# Coplanarity yield of a die with many Cu pillars

## Problem

A die carries $N$ = 10000 Cu pillars. Their heights $h_i$, measured from a common flat plane, are modelled as independent normal variables with mean $\bar h$ and standard deviation $s$ = 0.5 µm. Define the coplanarity error as the range $R=\max h_i-\min h_i$. A die passes if $R<W$, with the window $W$ = 4.0 µm. The yield $Y$ is the probability of passing.

1. Derive the large-$N$ yield law and evaluate it.
2. For a target yield of 0.99, find the window needed at the given $s$, and the standard deviation needed at the given $W$.
3. Check both results against the yield at finite $N$.

## Solution

### Step 1: Remove the units

> **Predict:** Does the mean height affect the yield?

It cancels in the difference of two heights. With $x_i=(h_i-\bar h)/s$, the die passes if $x_{\max}-x_{\min}<r$, where $r=W/s$ is dimensionless. The density and upper-tail probability of each $x_i$ are

$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad Q(x)=\int_x^\infty\varphi(y)\,dy .$$

### Step 2: Magnify the tail

Define the centring constant $b$ as the level that one pillar exceeds on average, and the scale constant $a$ as the logarithmic decay rate of $Q$ there:

$$NQ(b)=1,\qquad a=\frac{\varphi(b)}{Q(b)}=N\varphi(b).$$

> **Predict:** How many pillars, on average, exceed the level $b+u/a$?

As $N$ grows, $b\to\infty$. L'Hôpital's rule gives $Q(x)\sim\varphi(x)/x$ for large $x$, so $a/b\to1$. At fixed $u$, the mean count is therefore

$$NQ\!\left(b+\frac ua\right)=\frac{Q(b+u/a)}{Q(b)}\sim\frac{b}{b+u/a}\exp\!\left(-\frac{bu}{a}-\frac{u^2}{2a^2}\right)\to e^{-u}.$$

### Step 3: Treat both extremes together

Define $U=a(x_{\max}-b)$ for the tallest pillar and $V=a(-x_{\min}-b)$ for the shortest.

> **Predict:** Are $U$ and $V$ independent in the limit?

The event $U\le u,\ V\le v$ requires every pillar to avoid both tails. Independence of the heights and symmetry of $\varphi$ give

$$P(U\le u,V\le v)=\left[1-Q\!\left(b+\frac ua\right)-Q\!\left(b+\frac va\right)\right]^N\to e^{-e^{-u}}\,e^{-e^{-v}},$$

using $(1-c/N)^N\to e^{-c}$. The limit factorises, so $U$ and $V$ become independent, each with the Gumbel distribution function $G(u)=\exp(-e^{-u})$.

### Step 4: Add the extremes

Since $U+V=a(R/s-2b)$, the die passes if $U+V<w$, where

$$w=a\left(\frac Ws-2b\right),\qquad z=e^{-w}.$$

> **Predict:** Which operation gives the distribution of a sum of independent variables?

It is a convolution. For $N\to\infty$ at fixed $w$, the substitution $t=e^{-u}$ gives

$$Y\to\int_{-\infty}^{\infty}G'(u)\,G(w-u)\,du=\int_0^\infty e^{-t-z/t}\,dt .$$

Now put $t=\sqrt z\,e^\theta$, so that $t+z/t=2\sqrt z\cosh\theta$. The odd part of $e^\theta$ integrates to zero, leaving

$$2\sqrt z\int_0^\infty e^{-2\sqrt z\cosh\theta}\cosh\theta\,d\theta .$$

This integral represents the modified Bessel function $K_1(2\sqrt z)$. For independent, identically distributed normal heights, the limiting yield is thus

$$\boxed{Y_\infty=2\sqrt z\,K_1(2\sqrt z),\qquad z=\exp\!\left[-a\left(\frac Ws-2b\right)\right]}$$

### Step 5: Insert the data

Solving $Q(b)=1/N$ numerically gives $b$ = 3.719, and then $a$ = 3.958. The levels $\bar h\pm bs$ are separated by $2bs$ = 3.72 µm.

> **Predict:** Would a window of $2bs$ pass half of the dies?

It would pass fewer: there $z=1$, and $Y_\infty=2K_1(2)$ = 0.280.

For the given window, $r$ = (4.0 µm)/(0.5 µm) = 8. Hence $w$ = 2.22 and $z$ = 0.108, and the answer to part 1 is

**$Y_\infty$ = 0.755.**

### Step 6: Invert the law

> **Predict:** Must $s$ be halved to reach the target yield?

The integrand $e^{-t-z/t}$ decreases with $z$, so $Y_\infty$ increases with $w$ and the target fixes a single root. Solving $Y_\infty$ = 0.99 numerically gives $w_*$ = 6.45. The required ratio of window to standard deviation is

$r_*=2b+w_*/a$ = 9.066.

The answers to part 2 follow:

- At $s$ = 0.5 µm, the window must be $W_*=r_*s$ = **4.53 µm**.
- At $W$ = 4.0 µm, the standard deviation must be $s_*=W/r_*$ = **0.441 µm**.

Halving is unnecessary: a reduction of $s$ by 12 % reaches the target.

### Step 7: Check at finite N

> **Predict:** If the shortest pillar lies at $x$, where must the others lie?

The other $N-1$ must lie between $x$ and $x+r$, each with probability $Q(x)-Q(x+r)$. Any of the $N$ pillars can be the shortest, so

$$Y_N=N\int_{-\infty}^{\infty}\varphi(x)\,[Q(x)-Q(x+r)]^{N-1}\,dx .$$

Numerical integration with $s$ = 0.5 µm gives:

| Window (µm) | Limit law $Y_\infty$ | Finite-$N$ yield $Y_N$ |
|---|---|---|
| 4.00 | 0.755 | 0.774 |
| 4.53 | 0.990 | 0.995 |

In the first row $Y_N-Y_\infty$ = 0.020. Raising $N$ to 1000000 at the same $w$, with $a$ and $b$ recomputed, reduces this gap to 0.013.

At both windows the limit law lies below the finite-$N$ yield. Because $Y_N$ depends on $W$ and $s$ through their ratio $r$, both designs of part 2 meet the target for the die with 10000 pillars.

The yield rises steeply with the window: $Y_\infty$ climbs from 0.280 at $W=2bs$ = 3.72 µm to the target of 0.99 at $W_*$ = 4.53 µm. The plot shows $Y_\infty$ and $Y_N$ against $W$ for $N$ = 10000 and $s$ = 0.5 µm. The finite-$N$ curve stays slightly above the limit law along this rise, so the window obtained from the limit law errs on the safe side.

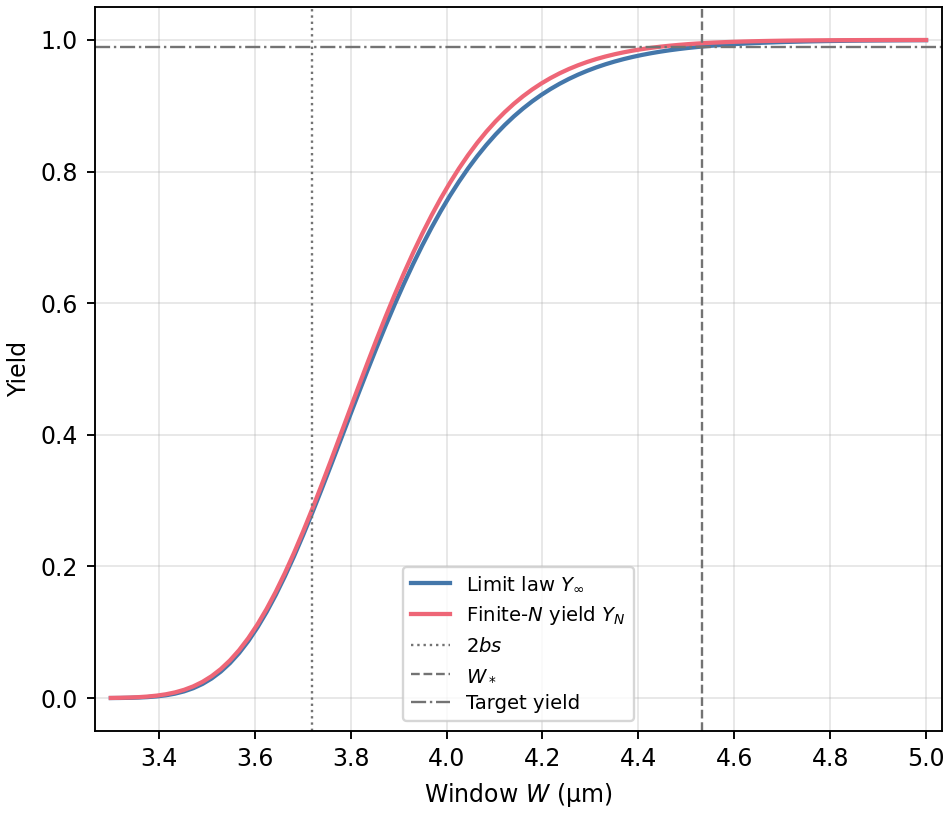

